Stefan-flow growth rate in the sublimation growth of SiC

Problem

A SiC source and a colder seed face each other across a gap of length L that contains argon.

(a) Derive the molar flux of the SiC-carrying vapour and its composition profile.
(b) Find the condition under which this flux takes the dilute form of Fick's law.
(c) Express the growth rate through the surface temperatures, the total pressure and the gap length.
(d) Evaluate the result for a model crucible with L = 40 mm.

Premises and conventions

The z axis runs from the source (z = 0, index 1, temperature T₁) to the seed (z = L, index 2, temperature T₂ < T₁). The vapour has mole fraction x and molar flux J; the argon has mole fraction 1 − x and molar flux J_Ar. Fluxes are measured in the frame of the crucible and count positive towards the seed. R is the gas constant.

P1. The surfaces are plane and parallel, and all quantities depend on z alone. There is no loss to the side wall and no buoyant convection.

P2. The gas is a continuum and an ideal binary mixture of argon and one effective vapour, each mole of which carries one mole of SiC. The total pressure P is uniform, so the total molar density is c = P/(RT).

P3. The transport is steady and is calculated with both surfaces at rest at their present distance L. Nothing reacts or condenses inside the gap.

P4. Argon crosses neither surface.

P5. Thermal diffusion and diffusion driven by external forces are omitted. The binary Maxwell–Stefan equation then reads

−dx/dz = [(1 − x)J − xJ_Ar]/(cD),   (1)

where the diffusion coefficient D is taken to be independent of composition.

P6. At each surface the vapour is in equilibrium with the solid. Its partial pressure there is p₁ = p_eq(T₁) or p₂ = p_eq(T₂), with p₂ < p₁ < P. Hence x₁ = p₁/P and x₂ = p₂/P satisfy 0 < x₂ < x₁ < 1.

P7. For parts (c) and (d) the following model laws are assumed. The temperature is linear in z. The diffusion coefficient is D = D_r (T/T_r)^(3/2) (P_r/P), where D_r is its value at a reference temperature T_r and pressure P_r. The sublimation enthalpy ΔH > 0 per mole of vapour is constant, and the volume of the solid is omitted in the phase equilibrium. All vapour reaching the seed joins a dense crystal of molar volume V_m.

(a) Flux and profile

Step 1. Both fluxes are constant.

Consider the slab between z and z + dz. By P1 and P3 nothing leaves it sideways, nothing is produced in it and nothing accumulates. For each species the inflow therefore equals the outflow:

dJ/dz = 0,   dJ_Ar/dz = 0.

By P4 the argon flux vanishes at the surfaces. Being constant, it vanishes throughout the gap:

J_Ar = 0.   (2)

This is the meaning of "stagnant argon".

Step 2. The mixture as a whole moves.

Multiply (1) by cD and use (1 − x)J − xJ_Ar = J − x(J + J_Ar). Solving for J gives

J = −cD dx/dz + x(J + J_Ar).   (3)

Define the molar-average velocity u = (J + J_Ar)/c. The first term of (3) is the diffusive flux relative to a frame moving at u, and the second, xcu, is the vapour carried along with that frame. With (2),

u = J/c,   (1 − x)J = −cD dx/dz.   (4)

The velocity u is the Stefan flow. It carries the fraction x of the vapour flux, and diffusion carries the remaining fraction 1 − x.

The flow also carries argon towards the seed at the rate (1 − x)cu = (1 − x)J. The diffusive argon flux is −cD d(1 − x)/dz, which by (4) equals −(1 − x)J. The two contributions cancel, in agreement with (2).

Step 3. Integrate across the gap.

Since d(1 − x)/dz = −dx/dz, equation (4) is a linear equation for the argon fraction:

d(1 − x)/dz = [J/(cD)] (1 − x).

The product cD may vary with z through the temperature. Introduce the diffusion resistance between the source and the plane z,

s(z) = ∫₀ᶻ dz′/(cD).

Because J is constant, the solution with x(0) = x₁ is

1 − x(z) = (1 − x₁) exp[J s(z)].   (5)

Step 4. Impose the condition at the seed.

Put z = L and x = x₂ in (5). Both argon fractions are positive by P6, so the logarithm can be taken:

J s(L) = Φ,   where Φ = ln[(1 − x₂)/(1 − x₁)].

Define the harmonic mean of cD over the gap by ⟨cD⟩ = L/s(L). Then

J = (⟨cD⟩/L) ln[(1 − x₂)/(1 − x₁)].   (6)

For uniform cD the mean is cD itself, and with the surfaces named in full the result is

J = (cD/L) ln[(1 − x_seed)/(1 − x_source)].

As x₂ < x₁, the argument of the logarithm exceeds 1. The flux is positive and runs from source to seed.

Step 5. The profile.

Let σ = s(z)/s(L), which rises from 0 to 1 across the gap and equals z/L for uniform cD. Then J s(z) = Φσ, and (5) becomes

x = 1 − (1 − x₁) exp(Φσ).   (7)

Two differentiations give d²x/dσ² = −Φ²(1 − x) < 0. Inside the gap the profile therefore lies above the straight line x₁ − (x₁ − x₂)σ that joins its end values.

(b) Comparison with the dilute form of Fick's law

Step 6. The Stefan factor.

Dropping the flow term from (3) leaves J_F = −cD dx/dz. Dividing by cD and integrating between the same end values gives the dilute form

J_F = ⟨cD⟩(x₁ − x₂)/L,   (8)

whose profile is the straight line of Step 5. The ratio of (6) to (8) is

Θ = J/J_F = Φ/(x₁ − x₂).   (9)

Now Φ is the integral of 1/(1 − x) from x₂ to x₁, so Θ is the average of 1/(1 − x) over that interval. This function increases with x, and its average lies between its end values:

1/(1 − x₂) < Θ < 1/(1 − x₁).   (10)

Thus Θ > 1: for given end compositions, the Stefan flow raises the flux above J_F.

Step 7. The dilute limit.

Insert the series −ln(1 − x) = x + x²/2 + x³/3 + …, which converges for 0 ≤ x < 1, into Φ and divide each term by x₁ − x₂:

Θ = 1 + (x₁ + x₂)/2 + (x₁² + x₁x₂ + x₂²)/3 + …   (11)

Every term is positive, so Θ − 1 > x₁/2. Together with the upper bound in (10) this gives

x₁/2 < Θ − 1 < x₁/(1 − x₁).

Hence J/J_F tends to 1 if and only if x₁ tends to 0, that is, when the vapour is dilute even at the source. A small difference x₁ − x₂ is not sufficient: for x₂ → x₁ the two bounds in (10) merge and Θ → 1/(1 − x₁).

(c) Growth rate

Step 8. The mean transport coefficient.

By P2 and P7 the total pressure cancels from the product cD:

cD = K_r √(T/T_r),   with K_r = P_r D_r/(R T_r).

For the linear temperature profile, dz = −L dT/(T₁ − T₂). Changing the variable of integration to T gives

s(z) = (2L√T_r/K_r) (√T₁ − √T(z))/(T₁ − T₂).

Put z = L and use T₁ − T₂ = (√T₁ − √T₂)(√T₁ + √T₂). It follows that

⟨cD⟩ = K_r (√T₁ + √T₂)/(2√T_r),   σ = (√T₁ − √T(z))/(√T₁ − √T₂).   (12)

Step 9. The surface pressures.

For an ideal vapour, with the volume of the solid omitted, the Clausius–Clapeyron equation is d ln p_eq/dT = ΔH/(RT²). With constant ΔH and p_r = p_eq(T_r) it integrates to

p_eq(T) = p_r exp[−(ΔH/R)(1/T − 1/T_r)].   (13)

This increases with T, so T₁ > T₂ gives p₁ > p₂, as P6 requires.

Step 10. From flux to thickness.

In a time dt an area A of the seed receives JA dt moles of SiC. These occupy the volume V_m JA dt, so the crystal thickens at the rate v = V_m J. Insert (6) and (12), and multiply numerator and denominator inside the logarithm by P:

v = [V_m P_r D_r/(R T_r L)] · [(√T₁ + √T₂)/(2√T_r)] · ln[(P − p₂)/(P − p₁)].   (14)

With p₁ and p₂ from (13), this is the growth rate under premises P1 to P7, which include P > p₁.

Step 11. Consequences.

At fixed surface temperatures and total pressure, v is proportional to 1/L.

The total pressure enters (14) through the logarithm Φ, and

∂Φ/∂P = −(p₁ − p₂)/[(P − p₁)(P − p₂)] < 0.

Adding argon therefore slows the growth. For P → ∞ the product PΦ tends to p₁ − p₂, so in the dilute limit v falls as 1/P.

(d) Numerical illustration

The given conditions are L = 40 mm, T₁ = 2550 K, T₂ = 2450 K and P = 2000 Pa. The following parameters are assumed, and the results belong to this model system:

Reference temperature: T_r = 2500 K
Equilibrium vapour pressure at T_r: p_r = 500 Pa
Sublimation enthalpy: ΔH = 600 kJ/mol
Diffusion coefficient: D_r = 300 cm²/s at T_r and P_r = 1000 Pa
Molar volume of the crystal: V_m = 12.5 cm³/mol

Surface compositions. Equation (13) gives p₁ = 881 Pa and p₂ = 277 Pa, so the condition P > p₁ is met. The mole fractions are x₁ = 0.440 and x₂ = 0.139, and the logarithm is Φ = 0.431.

Transport coefficient. The reference value is K_r = 0.00144 mol/(m s). The temperature factor in (12) is (√T₁ + √T₂)/(2√T_r) = 0.99995, so ⟨cD⟩ = 0.00144 mol/(m s).

Flux. Equation (6) gives

J = 0.0156 mol/(m² s).

By (4) the Stefan flow reaches the seed with the velocity u = JRT₂/P = 0.158 m/s. It carries 44.0 % of the vapour flux at the source and 13.9 % at the seed.

Profile. At z = L/2, equation (12) gives σ = 0.4975, and (7) gives x = 0.306. This lies above the straight-line value 0.290, as Step 5 requires.

Dilute form. Equation (8) gives J_F = 0.0109 mol/(m² s). The Stefan factor is Θ = 1.43, between the bounds 1.16 and 1.79 set by (10). The dilute form would give a growth rate V_m J_F = 0.490 mm/h, which is 30 % below that of (14).

The total pressure P is varied in the figure, which compares the growth rate (14) with the dilute form V_m J_F at fixed L = 40 mm, T₁ = 2550 K and T₂ = 2450 K. At high pressure the vapour is dilute, and the two curves merge and fall as 1/P. As P is lowered towards p₁ = 881 Pa, the Stefan flow lifts v increasingly above the dilute form, the ratio of the two being the Stefan factor Θ.

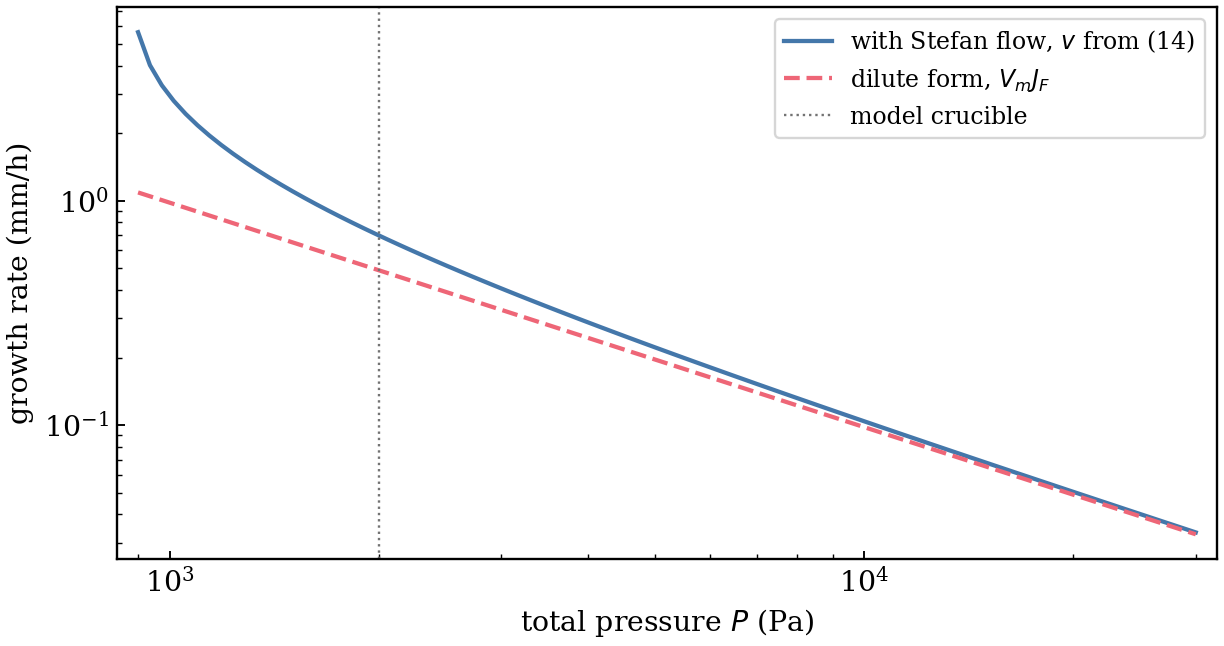

Growth rate. Equation (14) gives, for the model crucible with its 40 mm gap,

v = 1.94 × 10⁻⁷ m/s = 0.700 mm/h.